# Oxygen-pressure optimum in silane oxide deposition

**Lecturer:** A model reactor deposits SiO₂ from silane and oxygen at 300 °C, which is (300 + 273.15) K = 573.15 K. The silane pressure at the wafer is held at 0.2 torr, and the present recipe uses 3 torr of oxygen. The target thickness is 100 nm. The surface parameters below are assumed for the model at this temperature.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Silane adsorption constant | $K_S$ | 1 torr⁻¹ |
| Oxygen adsorption constant, molecular | $K_O$ | 4 torr⁻¹ |
| Oxygen adsorption constant, dissociative | $K_D$ | 4 torr⁻¹ |
| Areal density of sites | $N_s$ | 10¹⁵ cm⁻² |
| Attempt frequency of the surface reaction | $\nu$ | 10¹³ s⁻¹ |
| Activation energy of the surface reaction | $E_a$ | 1.25 eV |
| SiO₂ formula units per film volume | $n_f$ | 2 × 10²² cm⁻³ |

Find:

- **(a)** the oxygen pressure that gives the highest deposition rate, that rate, and the time for the target thickness, if oxygen adsorbs as molecules;
- **(b)** the rate and the time at the present oxygen pressure;
- **(c)** the new optimum and the gain in peak rate when the silane pressure is raised to 0.4 torr;
- **(d)** the optimum pressure, and the fraction of the peak rate reached by the present recipe, if oxygen dissociates on adsorption instead.

**Student:** Oxygen is a reactant. Why should there be an optimum at all? Shouldn't more of it give more oxide?

**Lecturer:** The answer depends on where the reaction takes place. Here are the premises:

1. Silane and oxygen compete for one kind of site, and each adsorbed species holds one site.
2. Adsorbed species don't interact, and they are randomly mixed.
3. The surface reaction is slow enough to leave both adsorption equilibria undisturbed.
4. Each reaction event leads to one SiO₂ unit. The later steps are fast, and their products hold no sites.
5. Reactions in the gas are left out, and all pressures are those at the surface.

Let $\theta_S$, $\theta_O$ and $\theta_v$ be the fractions of sites that hold silane, hold oxygen and are vacant. The rate per area is then

$$R = k\,\theta_S\theta_O,\qquad k = N_s\,\nu\,e^{-E_a/k_BT}.$$

Both reactants must be on the surface, so oxygen helps through $\theta_O$ and hurts if it lowers $\theta_S$.

## The formula

**Student:** Then show me that it does lower $\theta_S$. The silane pressure is fixed, after all.

**Lecturer:** Equate adsorption and desorption for each gas. Adsorption is proportional to pressure and to vacant sites, and desorption to the coverage. With $K$ as the ratio of the two rate constants,

$$\theta_S = K_SP_S\,\theta_v,\qquad \theta_O = K_OP_O\,\theta_v.$$

A fixed silane pressure therefore fixes the ratio $\theta_S/\theta_v$, which I call $a = K_SP_S$. It doesn't fix $\theta_S$ itself. The sites that oxygen leaves free are shared between silane and vacancies in that ratio:

$$\theta_S+\theta_v = 1-\theta_O \quad\Rightarrow\quad \theta_S = \frac{a}{1+a}\,(1-\theta_O).$$

Insert this into the rate:

$$R = k\,\frac{a}{1+a}\,\theta_O(1-\theta_O).$$

**Student:** So the whole effect of oxygen sits in $\theta_O(1-\theta_O)$. But a product of two coverages should peak when the two are equal. Isn't the condition $\theta_S=\theta_O$?

**Lecturer:** That would follow if the sum $\theta_S+\theta_O$ were fixed. Here the vacancies take part too, and the two factors with a fixed sum are $\theta_O$ and $1-\theta_O$. Completing the square gives

$$\theta_O(1-\theta_O)=\tfrac14-\left(\theta_O-\tfrac12\right)^2,$$

so the maximum lies at $\theta_O=1/2$. Oxygen holds half of all sites, while silane and vacancies share the other half. The peak rate is

$$R_{\max}=\frac{k\,K_SP_S}{4\,(1+K_SP_S)}.$$

**Student:** I can't set a coverage on a mass-flow controller. Which pressure is it?

**Lecturer:** Divide $\theta_O = K_OP_O\theta_v$ by $1-\theta_O=(1+a)\theta_v$:

$$\frac{\theta_O}{1-\theta_O}=\frac{K_OP_O}{1+K_SP_S}.$$

At half coverage the left side is 1, so

$$K_OP_O^*=1+K_SP_S,\qquad P_O^*=\frac{1+K_SP_S}{K_O}.$$

## Part (a): the optimum

**Student:** Then I'll put in the numbers. The silane term is

$a = K_SP_S$ = (1 torr⁻¹)(0.2 torr) = 0.200,

which has no unit, so I may add it to 1. The optimum is

$P_O^*$ = (1 + 0.200)/(4 torr⁻¹) = 0.300 torr.

For the rate I need $k$, and that contains an assumed activation energy. Doesn't that make the optimum pressure just as uncertain?

**Lecturer:** The factor $k$ multiplies the whole curve and drops out of the condition for its maximum. The pressure rests on $K_S$, $K_O$ and $P_S$. The height of the peak does rest on $k$:

$k$ = (10¹⁵ cm⁻²)(10¹³ s⁻¹) exp[−(1.25 eV)/(0.04939 eV)] = 1.02 × 10¹⁷ cm⁻² s⁻¹.

The peak rate is therefore

$R_{\max}$ = (1.02 × 10¹⁷ cm⁻² s⁻¹)(0.200)/[4(1 + 0.200)] = 4.25 × 10¹⁵ cm⁻² s⁻¹.

**Student:** That counts SiO₂ units per area and time. To get a thickness I divide by the units per volume:

$G_{\max}=R_{\max}/n_f$ = (4.25 × 10¹⁵ cm⁻² s⁻¹)/(2 × 10²² cm⁻³) = 2.12 nm/s.

The target takes

$t=d/G_{\max}$ = (100 nm)/(2.12 nm/s) = 47.1 s.

And what would my equal-coverage guess have cost?

**Lecturer:** Equal coverages require $K_OP_O=K_SP_S$, hence $P_O$ = 0.0500 torr. To compare any pressure with the optimum, define $x=P_O/P_O^*$. The ratio of coverages found above is then $x$ itself, so $\theta_O=x/(1+x)$ and

$$\frac{R}{R_{\max}}=4\,\theta_O(1-\theta_O)=\frac{4x}{(1+x)^2}.$$

Your guess has $x$ = 0.167 and reaches a fraction 0.490 of the peak rate.

## Part (b): the present recipe

**Student:** The present recipe has

$x$ = (3 torr)/(0.300 torr) = 10.

If excess oxygen blocks silane, I'd expect the rate to fall by that same factor. Doesn't it?

**Lecturer:** Silane coverage falls as $1/(1+x)$, but oxygen coverage rises meanwhile. For $x\to\infty$ the formula tends to $4/x$, so even in that limit the rate falls by $x/4$, not by $x$. At the present pressure,

$R/R_{\max}$ = 4(10)/(1 + 10)² = 0.331.

The rate and growth rate are

$R$ = (0.331)(4.25 × 10¹⁵ cm⁻² s⁻¹) = 1.40 × 10¹⁵ cm⁻² s⁻¹,

$G=R/n_f$ = 0.702 nm/s.

The target now takes (100 nm)/(0.702 nm/s) = 142 s.

**Student:** Where did the silane go? Its pressure hasn't changed.

**Lecturer:** It was displaced from the surface. From $\theta_S=a/[(1+a)(1+x)]$, the silane coverage is 0.0833 at the optimum and 0.0152 in the present recipe. The oxygen coverage goes from 1/2 to 0.909. This is what strong oxygen adsorption means in this problem: $K_O>K_S$, and oxygen holds most sites at the present pressure.

**Student:** Suppose I measure that lower growth rate and nothing else. Can I tell that I have too much oxygen?

**Lecturer:** One rate can't tell you. Replacing $x$ by $1/x$ leaves $4x/(1+x)^2$ unchanged, so the same rate occurs at

$P_O=(P_O^*)^2/P_{\text{run}}$ = (0.300 torr)²/(3 torr) = 0.0300 torr.

A small increase in oxygen pressure separates the two cases: the rate rises for $x<1$ and falls for $x>1$.

## Part (c): more silane

**Student:** With twice the silane I'd keep the oxygen setting and expect twice the peak rate.

**Lecturer:** Check both against the formulas. The new silane term is

$a'$ = (1 torr⁻¹)(0.4 torr) = 0.400.

The optimum moves to

$P_O^{*\prime}$ = (1 + 0.400)/(4 torr⁻¹) = 0.350 torr,

because oxygen must compete with more silane to hold half the sites. The peak rate is proportional to $a/(1+a)$, so it grows by the factor

[0.400/(1 + 0.400)]/[0.200/(1 + 0.200)] = 1.71.

This is less than 2, since the added silane fills sites that were vacant and the number of vacancies shrinks.

## Part (d): dissociative oxygen

**Student:** Now let O₂ split into two adsorbed atoms. Doesn't the derivation have to start again?

**Lecturer:** One line of it does. Let $\theta_O$ now be the coverage by oxygen atoms, and let the slow step still be first order in it, $R=k\theta_S\theta_O$, with $k$ assumed unchanged. Adsorption needs two vacant sites and desorption needs two atoms, so equilibrium reads

$$K_DP_O\,\theta_v^2=\theta_O^2\quad\Rightarrow\quad \theta_O=\sqrt{K_DP_O}\;\theta_v.$$

The silane equilibrium and the site balance are as before. Hence $R$ is the same function of $\theta_O$, the peak is again at $\theta_O=1/2$, and $R_{\max}$ has the same value. The pressure condition becomes

$$\sqrt{K_DP_O^*}=1+K_SP_S.$$

**Student:** So I take the square root of my earlier kind of answer?

**Lecturer:** The root is on the left side, so solving for the pressure squares the right side:

$$P_O^*=\frac{(1+K_SP_S)^2}{K_D}.$$

With the numbers inserted,

$P_O^*$ = (1 + 0.200)²/(4 torr⁻¹) = 0.360 torr.

**Student:** And for the present recipe, the variable in $4x/(1+x)^2$ must be the new ratio $\theta_O/(1-\theta_O)$. That is $y=\sqrt{K_DP_O}/(1+a)=\sqrt{P_O/P_O^*}$:

$y$ = [(3 torr)/(0.360 torr)]$^{1/2}$ = 2.89,

$R/R_{\max}=4y/(1+y)^2$ = 0.764.

The present recipe loses less than in part (b), although the peak rate is the same.

How much of the peak rate is lost at other oxygen pressures? I've plotted $R/R_{\max}$ against $P_O$ for both kinds of adsorption, with the silane pressure held at 0.2 torr and the adsorption constants as in your table. Both curves reach the same height, but the dissociative one falls off more slowly on either side of its peak.

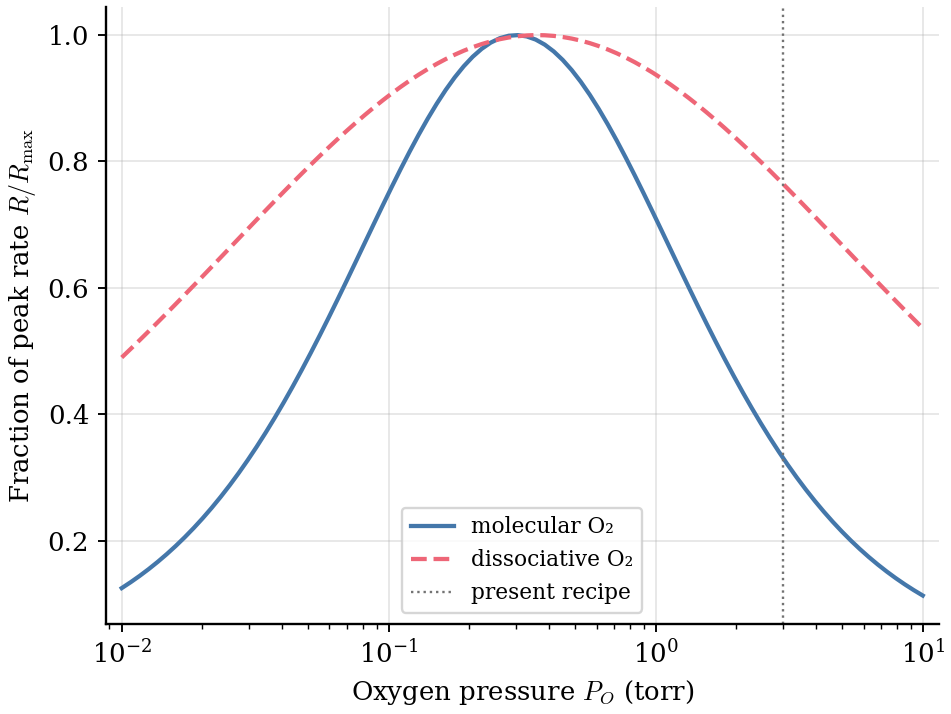

**Lecturer:** The square root accounts for that: the coverage ratio now grows as $P_O^{1/2}$ instead of $P_O$, so the same oxygen pressure displaces less silane. The results for the model are:

| Quantity | Molecular O₂ | Dissociative O₂ |
|---|---|---|
| Optimum oxygen pressure | 0.300 torr | 0.360 torr |
| Peak growth rate | 2.12 nm/s | 2.12 nm/s |
| Fraction of peak rate at 3 torr | 0.331 | 0.764 |